# Impedance and stability of a uniform sample with negative differential mobility

**Comment 1. What is assumed.** An n-type sample fills $0<x<L$ with cross-section $A$, uniform and fully ionised donor density $n_0$, and constant permittivity $\varepsilon$. The cathode is at $x=0$ and the anode at $x=L$. All quantities depend on $x$ and $t$ alone. Diffusion, trapping and generation are left out, and the electron velocity is a function $v(E)$ of the local, instantaneous field. The cathode contact holds the field at $x=0$ at a fixed value $E_0$, whatever the current.

**Comment 2. Which way the signs run.** Let $q>0$ be the elementary charge, and let $E$ be minus the $x$-component of the electric field. Electrons then drift towards $+x$ with $v(E)>0$ when $E>0$. The voltage of the anode relative to the cathode is $V=\int_0^L E\,dx$. The current density $J$ is counted positive from anode to cathode inside the sample, so that $V/(AJ)$ is positive for a passive resistor. With these signs Gauss's law reads

$$\frac{\partial E}{\partial x}=\frac{q}{\varepsilon}(n-n_0).$$

**Comment 3. Why one current serves for all $x$.** Electron conservation is $\partial n/\partial t+\partial (nv)/\partial x=0$. Multiply it by $q$ and replace $q\,\partial n/\partial t$ by $\varepsilon\,\partial^2E/\partial x\,\partial t$, which follows from Gauss's law because $n_0$ is constant in time. The result is

$$\frac{\partial}{\partial x}\left[qnv(E)+\varepsilon\frac{\partial E}{\partial t}\right]=0 .$$

The bracket is the total current density $J(t)$, the sum of drift and displacement currents, and it does not depend on $x$.

**Comment 4. The state that is perturbed.** The uniform state $E=E_0$, $n=n_0$, $J=J_0=qn_0v(E_0)$ satisfies Gauss's law, the current equation and the cathode condition. From here on $v$ stands for $v(E_0)$, and $\mu_d=dv/dE$ is the differential mobility at $E_0$. It may have either sign.

Add small perturbations $E_1(x)e^{pt}$, $n_1(x)e^{pt}$ and $J_1e^{pt}$ with complex $p$; a sinusoidal drive is the case $p=i\omega$. To first order,

$$J_1=qn_1v+qn_0\mu_dE_1+\varepsilon pE_1 .$$

Gauss's law gives $qn_1=\varepsilon\,dE_1/dx$, hence

$$\varepsilon v\frac{dE_1}{dx}+(\varepsilon p+qn_0\mu_d)E_1=J_1 .$$

**Comment 5. The variable $s$.** Define

$$s=\frac{L}{v}\left(p+\frac{qn_0\mu_d}{\varepsilon}\right).$$

Division by $\varepsilon v$ turns the field equation into

$$\frac{dE_1}{dx}+\frac{s}{L}E_1=\frac{J_1}{\varepsilon v}.$$

Since the cathode field is fixed, $E_1(0)=0$. Multiplication by $e^{sx/L}$ and integration from $0$ to $x$ give, for $s\neq0$,

$$E_1(x)=\frac{J_1L}{\varepsilon v s}\left(1-e^{-sx/L}\right).$$

**Comment 6. From field to impedance.** The voltage perturbation is the integral of this field:

$$V_1=\frac{J_1L}{\varepsilon vs}\left[L-\frac{L}{s}(1-e^{-s})\right]
=\frac{J_1L^2}{\varepsilon v}\,\frac{e^{-s}+s-1}{s^2}.$$

Dividing by the current $AJ_1$ yields the McCumber–Chynoweth impedance

$$Z=\frac{L^2}{\varepsilon vA}\,\Phi(s),\qquad \Phi(s)=\frac{e^{-s}+s-1}{s^2}.$$

At $s=0$ the field equation gives $E_1=J_1x/(\varepsilon v)$ and $V_1=J_1L^2/(2\varepsilon v)$. This agrees with the limit $\Phi(0)=1/2$, so $Z$ has no pole at $s=0$.

**Comment 7. Negative mobility without negative static resistance.** Write

$$\kappa=-\frac{qn_0\mu_dL}{\varepsilon v},\qquad s=\frac{pL}{v}-\kappa .$$

Thus $\kappa>0$ when $\mu_d<0$. At $p=0$,

$$Z(0)=\frac{L^2}{\varepsilon vA}\,\frac{e^{\kappa}-1-\kappa}{\kappa^2}.$$

Because $e^\kappa>1+\kappa$ for every real $\kappa\neq0$, this is positive for either sign of $\mu_d$. The space charge that accompanies a change of current makes the static differential resistance positive although the local mobility is negative.

**Comment 8. Why zeros of $Z$ decide stability at constant voltage.** A source of constant voltage imposes $V_1=0$. A natural mode is a nonzero perturbation that satisfies this condition. If $J_1=0$, the field equation and $E_1(0)=0$ force $E_1=0$, so there is no mode. A mode therefore has $J_1\neq0$, and $V_1=AZJ_1=0$ requires $Z=0$. Stable means here that every natural mode decays, that is, every zero of $Z$ has $\operatorname{Re}p<0$.

**Comment 9. Locating all zeros.** The point $s=0$ is excluded, since $\Phi(0)=1/2$. Put $s=-a+ib$ with real $a,b$. The equation $e^{-s}=1-s$ splits into

$$e^a\cos b=1+a,\qquad e^a\sin b=b .$$

For $b=0$ the first equation has the single solution $a=0$, which is the excluded point. Zeros come in conjugate pairs, so take $b>0$. Then $e^{-a}=\sin b/b<1$, which gives $a>0$. Both $\sin b$ and $\cos b$ are therefore positive, and $b$ lies in an interval $2\pi k<b<2\pi k+\pi/2$ with $k=0,1,2,\dots$

The second equation gives $a=\ln(b/\sin b)$. Inserted into the first, it leaves one real equation,

$$g(b)=b\cot b-1-\ln\frac{b}{\sin b}=0 .$$

For $k=0$, $\tan b>b$ gives $b\cot b<1$, while the logarithm is positive. Hence $g<0$ and there is no zero. For $k\geq1$, $g\to+\infty$ at the lower end of the interval, because $b\cot b$ outgrows the logarithm there. At the upper end $g=-1-\ln b<0$. In between,

$$g'(b)=-\frac{(b\cot b-1)^2+b^2}{b}<0 .$$

Each $k\geq1$ thus supplies one zero $b_k$, with its $a_k=\ln(b_k/\sin b_k)$.

**Comment 10. Which zero comes first.** Squaring and adding the two equations gives

$$b^2=e^{2a}-(1+a)^2 .$$

The derivative of the right side with respect to $a$ is $2(e^{2a}-1-a)$, which is positive for $a>0$. So $b$ and $a$ increase together, and the smallest $a_k$ belongs to $k=1$. Solving $g(b)=0$ there gives $s=-a_1\pm ib_1$ with $a_1=$ 2.09 and $b_1=$ 7.46.

**Comment 11. The criterion.** From $p=(v/L)(s+\kappa)$, the modes have

$$\operatorname{Re}p_k=\frac{v}{L}(\kappa-a_k),\qquad \operatorname{Im}p_k=\pm\frac{v}{L}b_k .$$

All modes decay if and only if $\kappa<a_1$. For $\mu_d<0$ this is the Kroemer criterion in the form

$$n_0L<a_1\frac{\varepsilon v}{q|\mu_d|}.$$

For $\mu_d\geq0$, $\kappa\leq0$ and the sample is stable for every $n_0L$. Beyond the threshold the mode $k=1$ grows fastest, because $a_1$ is the smallest of the $a_k$.

**Comment 12. Negative resistance is not yet instability.** Take the sinusoidal drive $\omega=2\pi v/L$, so that $s=-\kappa+2\pi i$ and $e^{-s}=e^\kappa$. Then

$$\operatorname{Re}\Phi=-\frac{(e^\kappa-1-\kappa)(4\pi^2-\kappa^2)+8\pi^2\kappa}{(4\pi^2+\kappa^2)^2}.$$

This is negative for $0<\kappa<2\pi$. Since $a_1<2\pi$, a sample with $0<\kappa<a_1$ is stable at constant voltage and yet has a negative resistance at the frequency $v/L$.

**Comment 13. Numbers for a GaN Gunn diode proposal.** Let the field lie along the $c$ axis of wurtzite GaN. The compiled static dielectric constant for that direction is 10.4 at 300 K (Ioffe Institute), and it is used as the constant permittivity of Comment 1. The operating point is a model: the drift velocity is assumed to be 2 × 10⁷ cm/s and the differential mobility is assumed to be negative with magnitude 50 cm²/(V s). The results below belong to this model.

The critical product is

$$(n_0L)_c=a_1\frac{\varepsilon v}{q|\mu_d|},$$

which comes to 4.80 × 10¹² cm⁻². It scales with the field $v/|\mu_d|$, here 400 kV/cm. At the same permittivity, critical products of 10¹¹ and 10¹² cm⁻² would require $v/|\mu_d|$ of 8.33 and 83.3 kV/cm.

Let the proposed drift region have a length of 1 µm. Two donor densities are compared:

| Quantity | Higher doping | Lower doping |
|---|---|---|
| $n_0$ (cm⁻³) | 10¹⁷ | 4 × 10¹⁶ |
| $n_0L$ (cm⁻²) | 1.00 × 10¹³ | 4.00 × 10¹² |
| $\kappa$ | 4.35 | 1.74 |
| $\operatorname{Re}p_1$ (s⁻¹) | 4.52 × 10¹¹ | −6.98 × 10¹⁰ |

The higher doping exceeds the critical product. At constant voltage its fastest mode grows from a small disturbance while oscillating at $b_1v/(2\pi L)$, or 238 GHz.

The lower doping stays below the critical product, so every mode decays. Driven at $v/L$, or 200 GHz, it has by Comment 12 an area-specific resistance $A\operatorname{Re}Z$ of −7.37 × 10⁻⁵ Ω cm². In this model the lower doping therefore gives a negative-resistance element that is stable at constant voltage, and the higher doping gives an unstable one. The doping that separates the two at this length is 4.80 × 10¹⁶ cm⁻³.

The drive frequency $\omega/2\pi$ is varied in the plot of $A\operatorname{Re}Z$, with $n_0=$ 4 × 10¹⁶ cm⁻³, $L=$ 1 µm, $v=$ 2 × 10⁷ cm/s and a dielectric constant of 10.4 held fixed, once for $|\mu_d|=$ 50 cm²/(V s) with $\mu_d<0$ and once for $\mu_d=0$. With negative mobility the resistance is positive at low frequency and becomes negative in a band around $v/L$. With $\mu_d=0$ it falls to zero at $v/L$ but does not become negative.

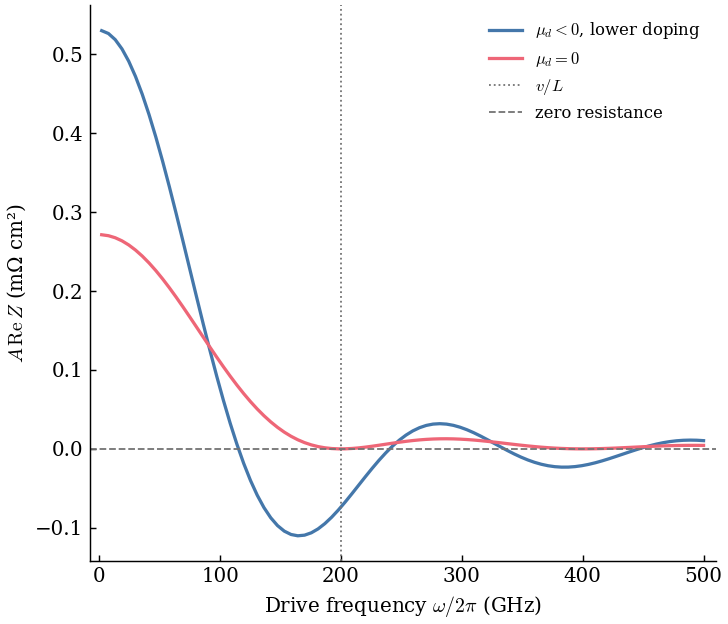

